\section{Indium loss correction to the group III composition}

When $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm{P}$ grows from the vapour and gallium is fully incorporated while indium keeps an equilibrium pressure $p_{\mathrm{In}}$ over the alloy, the solid holds a smaller indium fraction than the inlet gas:
\begin{equation}
x=\frac{v p_0-p_{\mathrm{In}}}{p_0-p_{\mathrm{In}}},\qquad
v-x=\frac{(1-v)\,p_{\mathrm{In}}}{p_0-p_{\mathrm{In}}}.
\label{eq:main}
\end{equation}
This page derives both formulas, then expresses $p_{\mathrm{In}}$ through the composition of the alloy, so that $x$ can be computed from the inlet settings.

\subsection{Symbols and conventions}

\begin{itemize}
\item $p_0$ is the total inlet group III pressure, the sum of the partial pressures of the indium and gallium precursors. Each precursor molecule carries one metal atom.
\item $v$ is the indium fraction of the inlet group III atoms. The inlet pressures are therefore $v p_0$ for indium and $(1-v)p_0$ for gallium.
\item $x$ is the fraction of group III sites in the solid that are occupied by indium.
\item $p_{\mathrm{In}}$ is the indium pressure in the gas directly at the growing surface.
\item $N_i$ is the molar flux of element $i$ per unit area, counted positive towards the surface.
\end{itemize}

\subsection{Premises}

\begin{enumerate}
\item Growth is steady. Each group III atom that enters the solid takes a group III site, and the growing surface exchanges no group III atoms with the substrate.
\item Group III species are dilute in the carrier gas, and each molecule carries at most one group III atom. They cross a layer of thickness $\delta$ above the surface by ordinary diffusion, at uniform total pressure and without thermal diffusion or bulk flow normal to the surface.
\item The gas at the outer edge of this layer has the inlet composition.
\item All group III species share one diffusion coefficient $D(z)$, which may vary with the height $z$ above the surface.
\item At the surface the precursors are fully decomposed. Indium there has its equilibrium pressure $p_{\mathrm{In}}$ over the alloy, and gallium has zero pressure.
\end{enumerate}

The last statement is what ``fully incorporated'' means here: gallium that reaches the surface stays in the solid.

\subsection{From pressures to fluxes}

Let $p_i(z)$ be the summed partial pressure of all species that carry element $i$. For a dilute ideal gas at uniform total pressure, Fick's law for the mole fraction gives the flux towards the surface
\begin{equation}
N_i=\frac{D(z)}{R\,T(z)}\,\frac{dp_i}{dz}.
\label{eq:fick}
\end{equation}
Reactions inside the layer may turn one species into another, but they conserve atoms. In steady state the summed flux $N_i$ is therefore independent of $z$. We multiply \eqref{eq:fick} by $RT/D$ and integrate from the surface to the outer edge:
\begin{equation}
p_i(\delta)-p_i(0)=N_i\int_0^{\delta}\frac{R\,T(z)}{D(z)}\,dz .
\end{equation}
The integral contains no property that distinguishes indium from gallium, by premise 4. Its reciprocal is a common transfer coefficient $k$, and
\begin{equation}
N_i=k\,[\,p_i(\delta)-p_i(0)\,],\qquad
\frac1k=\int_0^{\delta}\frac{R\,T(z)}{D(z)}\,dz .
\label{eq:flux}
\end{equation}
The temperature gradient between gas and surface is thus contained in $k$.

Inserting the pressures at the two ends of the layer gives
\begin{equation}
N_{\mathrm{In}}=k\,(v p_0-p_{\mathrm{In}}),\qquad
N_{\mathrm{Ga}}=k\,(1-v)\,p_0 .
\label{eq:two}
\end{equation}
The term $-k p_{\mathrm{In}}$ is the indium loss: it is the flux by which the surface pressure reduces the net supply. Growth of an alloy with $x>0$ requires $N_{\mathrm{In}}>0$, hence $p_{\mathrm{In}}<v p_0$.

\subsection{From fluxes to composition}

In steady growth the solid takes up indium and gallium in the ratio of their net fluxes. Its indium fraction is
\begin{equation}
x=\frac{N_{\mathrm{In}}}{N_{\mathrm{In}}+N_{\mathrm{Ga}}}
=\frac{k(v p_0-p_{\mathrm{In}})}{k(v p_0-p_{\mathrm{In}})+k(1-v)p_0}.
\end{equation}
The coefficient $k$ cancels. In the denominator $v p_0+(1-v)p_0=p_0$, which leaves the first formula in \eqref{eq:main}.

For the second formula, put $v$ over the same denominator:
\begin{equation}
v-x=\frac{v p_0-v p_{\mathrm{In}}-v p_0+p_{\mathrm{In}}}{p_0-p_{\mathrm{In}}}
=\frac{(1-v)\,p_{\mathrm{In}}}{p_0-p_{\mathrm{In}}}.
\end{equation}
With $0<v<1$ and $0<p_{\mathrm{In}}<v p_0$, numerator and denominator are both positive. The solid is then poorer in indium than the inlet gas.

At $v=1$ the difference vanishes even though indium is still lost. No gallium is present, so a smaller indium flux lowers the growth rate without changing the composition.

\subsection{Growth rate and the inverse formula}

Let $g$ be the molar growth rate divided by its value without indium loss. The total flux is $k(p_0-p_{\mathrm{In}})$ with loss and $k p_0$ without, so
\begin{equation}
g=1-\frac{p_{\mathrm{In}}}{p_0}.
\label{eq:g}
\end{equation}
The gallium flux is the same in both cases. Its share of the solid therefore rises as the total falls:
\begin{equation}
1-x=\frac{(1-v)\,p_0}{p_0-p_{\mathrm{In}}}=\frac{1-v}{g}.
\label{eq:ga}
\end{equation}
Solving \eqref{eq:ga} for $v$ and inserting \eqref{eq:g} gives the inlet fraction that produces a chosen solid:
\begin{equation}
v=x+(1-x)\,\frac{p_{\mathrm{In}}}{p_0}.
\label{eq:inverse}
\end{equation}
This form has $1-x$ where \eqref{eq:main} has $1-v$, and $p_0$ where \eqref{eq:main} has $p_0-p_{\mathrm{In}}$. Equation \eqref{eq:ga} shows that the two changes compensate. If $v$, $x$ and $p_0$ have been measured, the same relation yields the surface pressure within this model,
\begin{equation}
p_{\mathrm{In}}=p_0\,\frac{v-x}{1-x}.
\end{equation}

\subsection{If the transfer coefficients differ}

Premise 4 can be relaxed. Suppose that the precursors reach the surface intact and are consumed there, with coefficients $k_{\mathrm{In}}$ and $k_{\mathrm{Ga}}$. Let indium vapour return with coefficient $k_r$ and have zero pressure at the outer edge. The net fluxes become
\begin{equation}
N_{\mathrm{In}}=k_{\mathrm{In}}v p_0-k_r p_{\mathrm{In}},\qquad
N_{\mathrm{Ga}}=k_{\mathrm{Ga}}(1-v)p_0 .
\end{equation}
Define an effective inlet pressure and an effective inlet fraction by
\begin{equation}
\tilde p_0=\frac{k_{\mathrm{In}}v+k_{\mathrm{Ga}}(1-v)}{k_r}\,p_0,\qquad
\tilde v=\frac{k_{\mathrm{In}}v}{k_{\mathrm{In}}v+k_{\mathrm{Ga}}(1-v)} .
\end{equation}
Then $\tilde v\tilde p_0=k_{\mathrm{In}}v p_0/k_r$. Dividing both fluxes by $k_r$ and forming the ratio gives
\begin{equation}
x=\frac{\tilde v\,\tilde p_0-p_{\mathrm{In}}}{\tilde p_0-p_{\mathrm{In}}}.
\end{equation}
The formula keeps its shape with $p_0$ and $v$ replaced by the effective quantities. The rest of this page returns to equal coefficients.

\subsection{How the indium pressure depends on the alloy}

So far $p_{\mathrm{In}}$ has been treated as known. It is an equilibrium pressure over the alloy, however, so it depends on the composition we want to calculate. Three further premises settle this dependence:

\begin{enumerate}
\setcounter{enumi}{5}
\item The alloy is an unstrained ideal solution of InP and GaP: indium and gallium mix at random on the group III sites, with zero enthalpy of mixing.
\item Indium at the surface is an ideal atomic vapour.
\item The $\mathrm{P}_2$ pressure at the surface, $p_{\mathrm P}$, is held fixed.
\end{enumerate}

Let $\mu_1$ and $\mu_2$ be the molar Gibbs energies of pure InP and GaP at the surface temperature $T$. The molar Gibbs energy of the alloy is
\begin{equation}
G=x\mu_1+(1-x)\mu_2+RT\,[\,x\ln x+(1-x)\ln(1-x)\,].
\end{equation}
The chemical potential of InP in a two-component solution is $G+(1-x)\,dG/dx$. Here
\begin{equation}
\frac{dG}{dx}=\mu_1-\mu_2+RT\,[\,\ln x-\ln(1-x)\,].
\end{equation}
The terms in $\mu_2$ and $\ln(1-x)$ cancel, and
\begin{equation}
\mu_{\mathrm{InP}}=\mu_1+RT\ln x .
\end{equation}
With pure InP as the standard state, the activity of InP in the alloy is therefore $x$.

Equilibrium for $\mathrm{InP(alloy)}\rightleftharpoons\mathrm{In(g)}+\tfrac12\mathrm{P_2(g)}$ then requires
\begin{equation}
\frac{p_{\mathrm{In}}}{p^\circ}\left(\frac{p_{\mathrm P}}{p^\circ}\right)^{1/2}=K(T)\,x ,
\end{equation}
where $p^\circ$ is the standard pressure and $K$ the equilibrium constant. Solving for the indium pressure gives
\begin{equation}
p_{\mathrm{In}}=x\,p^*,\qquad
p^*=p^\circ K(T)\left(\frac{p^\circ}{p_{\mathrm P}}\right)^{1/2}.
\label{eq:pstar}
\end{equation}
Setting $x=1$ identifies $p^*$ as the equilibrium indium pressure over pure InP at the same temperature and phosphorus pressure. A higher phosphorus pressure lowers $p^*$, and with it the indium loss.

\subsection{Solving for the solid composition}

Let $r=p^*/p_0$. Substituting \eqref{eq:pstar} into \eqref{eq:inverse} gives
\begin{equation}
v=x+r\,x(1-x).
\label{eq:closed}
\end{equation}
For a chosen solid composition this gives the inlet fraction directly.

If the inlet fraction is known instead, rearrange \eqref{eq:closed} into
\begin{equation}
q(x)=r x^2-(1+r)x+v=0 .
\end{equation}
For $0<v<1$ we have $q(0)=v>0$ and $q(1)=v-1<0$. Since $r>0$, the parabola opens upwards. One root therefore lies between 0 and 1 and the other lies above 1. The physical solution is the smaller root:
\begin{equation}
x=\frac{1+r-S}{2r}=\frac{2v}{1+r+S},\qquad
S=\sqrt{(1+r)^2-4rv}.
\label{eq:root}
\end{equation}
The second form follows on multiplying numerator and denominator by $1+r+S$, because $(1+r)^2-S^2=4rv$. It remains defined at $r=0$, where it gives $x=v$.

We must also check that this root gives a positive growth rate. For $0<v<1$,
\begin{equation}
S^2=(1-r)^2+4r(1-v)>(1-r)^2 ,
\end{equation}
so $S>|1-r|$. The first form of \eqref{eq:root} then gives $r x=(1+r-S)/2<1$. Since $p_{\mathrm{In}}/p_0=r x$, the growth factor $g=1-rx$ is positive. The net indium flux, $x$ times the total flux, is positive as well.

For small $r$ at fixed $v$, write $x=v+c_1r+c_2r^2+O(r^3)$ and insert it into $x=v-r\,x(1-x)$. The terms linear in $r$ give $c_1=-v(1-v)$. The quadratic terms give $c_2=-(1-2v)c_1$. Hence
\begin{equation}
x=v-r\,v(1-v)+r^2v(1-v)(1-2v)+O(r^3).
\end{equation}
To first order, the indium deficit is the pressure ratio $r$ times $v(1-v)$.

\subsection{Response to pressure and temperature}

Hold $v$ fixed and differentiate \eqref{eq:closed}:
\begin{equation}
0=[\,1+r(1-2x)\,]\,dx+x(1-x)\,dr .
\end{equation}
The bracket equals $S$, since \eqref{eq:root} gives $2rx=1+r-S$. It is therefore positive, and
\begin{equation}
\left(\frac{\partial x}{\partial r}\right)_v=-\frac{x(1-x)}{1+r(1-2x)} .
\label{eq:dr}
\end{equation}

First change the inlet pressure at fixed $p^*$. From $r=p^*/p_0$ we have $dr=-r\,d\ln p_0$. With $r\,x(1-x)=v-x$, this yields
\begin{equation}
\left(\frac{\partial x}{\partial\ln p_0}\right)_{v,\,p^*}
=\frac{v-x}{1+r(1-2x)}>0 .
\end{equation}
A larger total group III supply at the same inlet fraction makes the solid richer in indium, because the surface pressure takes a smaller share of the supply.

Now change the surface temperature at fixed $v$, $p_0$ and $p_{\mathrm P}$. The van 't Hoff equation gives
\begin{equation}
\frac{d\ln p^*}{dT}=\frac{d\ln K}{dT}=\frac{\Delta H}{R T^2},
\label{eq:vh}
\end{equation}
where $\Delta H$ is the standard enthalpy of the evaporation reaction per mole of InP. Since $r$ is proportional to $p^*$, combining \eqref{eq:vh} with \eqref{eq:dr} gives
\begin{equation}
\left(\frac{\partial x}{\partial T}\right)_{v,\,p_0,\,p_{\mathrm P}}
=-\frac{v-x}{1+r(1-2x)}\,\frac{\Delta H}{R T^2}.
\label{eq:slope}
\end{equation}
For $\Delta H>0$ heating lowers the indium fraction. The transfer coefficient adds no temperature term, since it cancelled from the composition.

For a finite step from $T$ to $T'$, take $\Delta H$ as constant and integrate \eqref{eq:vh}:
\begin{equation}
r(T')=r(T)\exp\!\left[-\frac{\Delta H}{R}\left(\frac1{T'}-\frac1T\right)\right].
\label{eq:step}
\end{equation}
Inserting $r(T')$ into \eqref{eq:root} gives the new composition.

\subsection{Numerical illustration: InGaP on GaAs}

Consider a model InGaP layer grown on GaAs at 720 $^\circ$C, or $T=993.15$ K. By premise 1 the GaAs substrate does not enter the group III balance. The target is $x=0.48$ and the total inlet group III pressure is $p_0=0.1$ Pa. We use an assumed indium pressure over pure InP of $p^*=0.004$ Pa at the chosen phosphorus pressure, and an assumed evaporation enthalpy of $\Delta H=380$ kJ/mol. The results below belong to this model.

\textbf{Inlet setting.} The pressure ratio is $r=p^*/p_0=0.0400$. Over the target alloy the indium pressure is $p_{\mathrm{In}}=xp^*=1.92$ mPa. Equation \eqref{eq:closed} gives the required inlet fraction
\begin{equation}
v=x+r\,x(1-x)=0.4900.
\end{equation}
The inlet must therefore be richer in indium than the target by $v-x=0.0100$. Putting this $v$ and $p_{\mathrm{In}}$ back into \eqref{eq:main} returns $x=0.4800$. The growth factor is $g=0.9808$.

\textbf{Without the correction.} If the inlet fraction were simply set to the target value, $v=0.48$, equation \eqref{eq:root} would give a solid with $x=0.4700$. The layer would miss its target by 0.0100 in indium fraction.

\textbf{A warmer surface.} At the corrected setting, \eqref{eq:slope} gives $\partial x/\partial T=-0.00046$ K$^{-1}$. Now raise the surface temperature by 10 K and keep the inlet and the phosphorus pressure unchanged. Equation \eqref{eq:step} raises the pressure ratio to $r=0.0633$, and \eqref{eq:root} then gives $x=0.4742$. To restore the target at this higher temperature, \eqref{eq:closed} requires the inlet fraction $v=0.4958$.

The surface temperature change $T'-T$ from 720 $^\circ$C is varied in the figure, with the inlet held at $v=0.4900$ and $p_0=0.1$ Pa and the phosphorus pressure also fixed. On cooling, the solid composition levels off towards the inlet fraction, while on heating it falls ever more steeply. The linear estimate from \eqref{eq:slope} touches the full result at $T'=T$ and lies above it on both sides.

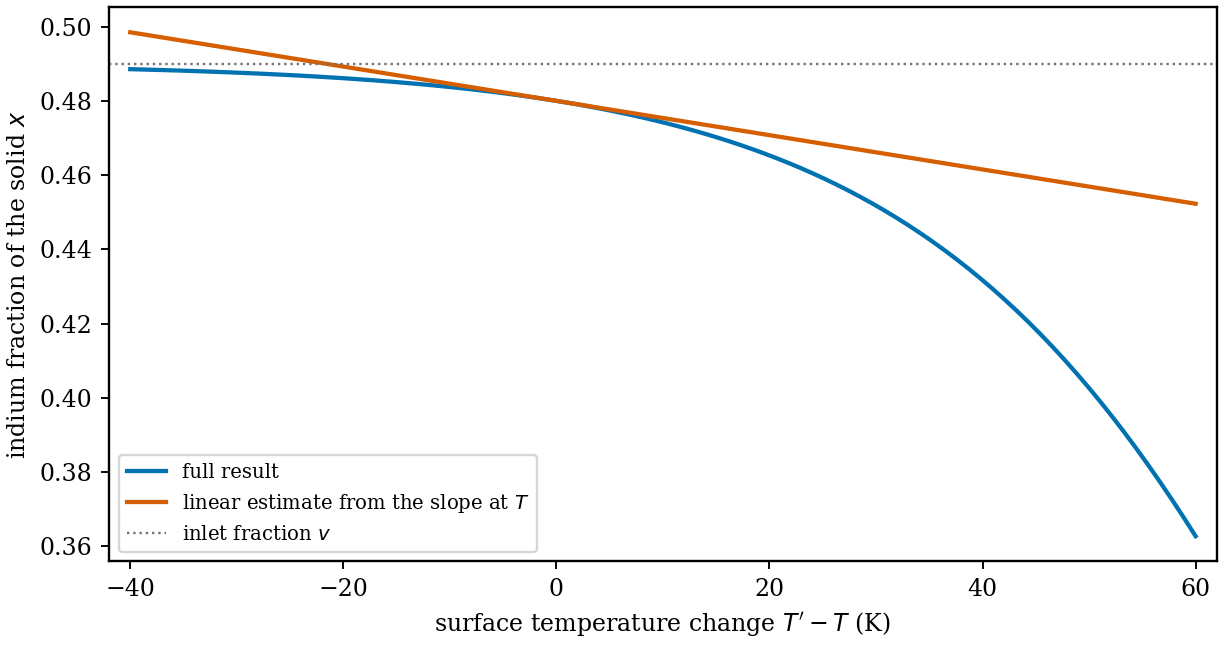

